\section*{Ions that do not start from rest: a correction to the breakdown-limited current density}

A planar extraction gap of width $d$ carries ions of mass $M$ and charge $qe$, where $q$ is the charge number, from an emitting plane to an electrode. The potential drop across the gap is $V>0$. If the gap holds at most $V=C\,d^{1/2}$, the smallest safe gap is $d=V^2/C^2$, and the space-charge-limited current density there is
\begin{equation}
J_0=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}\;\frac{V^{3/2}}{d^2}
=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}\;C^4V^{-5/2}.
\end{equation}
The factor $V^{3/2}$ rests on the assumption that the ions leave the emitting plane at rest. This text drops that assumption and keeps the others: planar steady flow, one ion species, no collisions, no electrons in the gap, non-relativistic speeds, and zero electric field at the emitting plane. The last condition defines ``space-charge-limited'' here.

\subsection*{Where the assumption enters}

Let $\phi(x)$ be the potential drop between the emitting plane at $x=0$ and the position $x$, so that $\phi(0)=0$ and $\phi(d)=V$. Let each ion cross the emitting plane with directed kinetic energy $qeU_0$. Energy conservation gives its speed,
\begin{equation}
v=\sqrt{\frac{2qe(\phi+U_0)}{M}}.
\end{equation}
The charge density is $J/v$, so Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{K}{\sqrt{\phi+U_0}},\qquad
K=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2qe}}.
\end{equation}
Setting $U_0=0$ at this point leads to $J_0$. It also makes the charge density diverge at the emitting plane, whereas any $U_0>0$ keeps it finite there.

\subsection*{Solution with a finite starting energy}

Multiply Poisson's equation by $d\phi/dx$ and integrate from the emitting plane, where the field is zero:
\begin{equation}
\frac14\left(\frac{d\phi}{dx}\right)^2=K\left(\sqrt{\phi+U_0}-\sqrt{U_0}\right).
\end{equation}
Write $s=\sqrt{\phi+U_0}$, $s_0=\sqrt{U_0}$ and $s_1=\sqrt{V+U_0}$. Then $d\phi=2s\,ds$, and integration across the gap gives
\begin{equation}
2\sqrt{K}\,d=\int_{s_0}^{s_1}\frac{2s\,ds}{\sqrt{s-s_0}}
=\frac43\sqrt{s_1-s_0}\,(s_1+2s_0).
\end{equation}
Squaring this and solving for $J$ yields
\begin{equation}
J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2qe}{M}}\;
\frac{(s_1-s_0)(s_1+2s_0)^2}{d^2}.
\end{equation}
For $U_0=0$ the numerator is $V^{3/2}$, and $J_0$ returns.

Now define $\eta=\sqrt{U_0/V}$. At the same $V$ and $d$,
\begin{equation}
\frac{J}{J_0}=\left(\sqrt{1+\eta^2}-\eta\right)\left(\sqrt{1+\eta^2}+2\eta\right)^2
=1+3\eta+\frac32\eta^2+\dots
\end{equation}
The first correction is therefore
\begin{equation}
\frac{J-J_0}{J_0}\simeq 3\sqrt{\frac{U_0}{V}}.
\end{equation}
It grows as the square root of the starting energy. Replacing $V$ by $V+U_0$ in $V^{3/2}$ would miss this term: that replacement gives a first correction of $\frac32U_0/V$, which is smaller by the factor $\eta/2$.

Expanding $J/J_0$ for small $\eta$ leaves the first correction $3\sqrt{U_0/V}$, which is plotted here against $U_0/V$ together with the full solution and the result of replacing $V$ by $V+U_0$, with $J$ and $J_0$ taken at the same $V$ and $d$. The first correction follows the full solution at small $U_0/V$ and falls somewhat below it as $U_0$ approaches $V$. The replacement lies below both throughout, and on these logarithmic axes its slope at small $U_0/V$ is twice theirs.

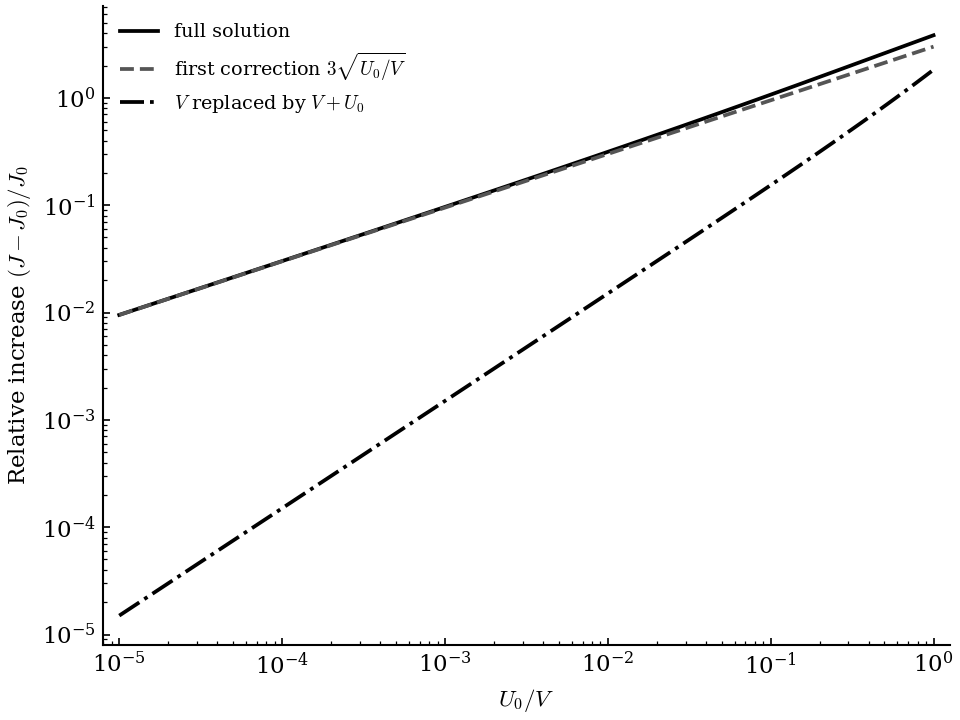

\subsection*{Size for $\mathrm{P}^+$ at 40 kV}

For $\mathrm{P}^+$, $q=1$, and the phosphorus atomic mass of 30.974 amu is used for $M$. The model gap is assumed to hold 50 kV at a width of 10 mm, which fixes $C$. The smallest safe gap at 40 kV is then 6.40 mm.

For the starting energy, assume that the ions cross the emitting plane at the Bohm speed $\sqrt{k_BT_e/M}$, with an assumed electron temperature of $k_BT_e=5$ eV. Their kinetic energy is $k_BT_e/2$, so $U_0=k_BT_e/(2e)=2.50$ V.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
$J_0$, ions starting at rest & 191.8 mA/cm$^2$\\
First correction, $3\eta$ & 2.37 \%\\
Correction from the full solution & 2.38 \%\\
$J$ from the full solution & 196.4 mA/cm$^2$\\
\end{tabular}
\end{center}

The starting energy raises the current density by 4.57 mA/cm$^2$. The first correction is 253 times the value $\frac32U_0/V$ obtained by adding $U_0$ to the gap voltage. The percentage depends on $U_0$ and $V$ alone; the assumed holding strength $C$ cancels from $J/J_0$.

\subsection*{Effect on the voltage trend}

Insert $d=V^2/C^2$ into the full solution and hold $C$ and $U_0$ fixed. The local exponent $m$, defined by $m=-d\ln J/d\ln V$, is
\begin{equation}
m=\frac52+\frac32\,\frac{s_0}{s_1+2s_0}.
\end{equation}
Since $s_1>s_0>0$, the fraction $s_0/(s_1+2s_0)$ lies between $0$ and $1/3$, so $5/2<m<3$. The current density at the smallest safe gap thus still falls as the voltage rises, and it falls slightly more steeply than $V^{-5/2}$ in this setting, where $m=2.512$.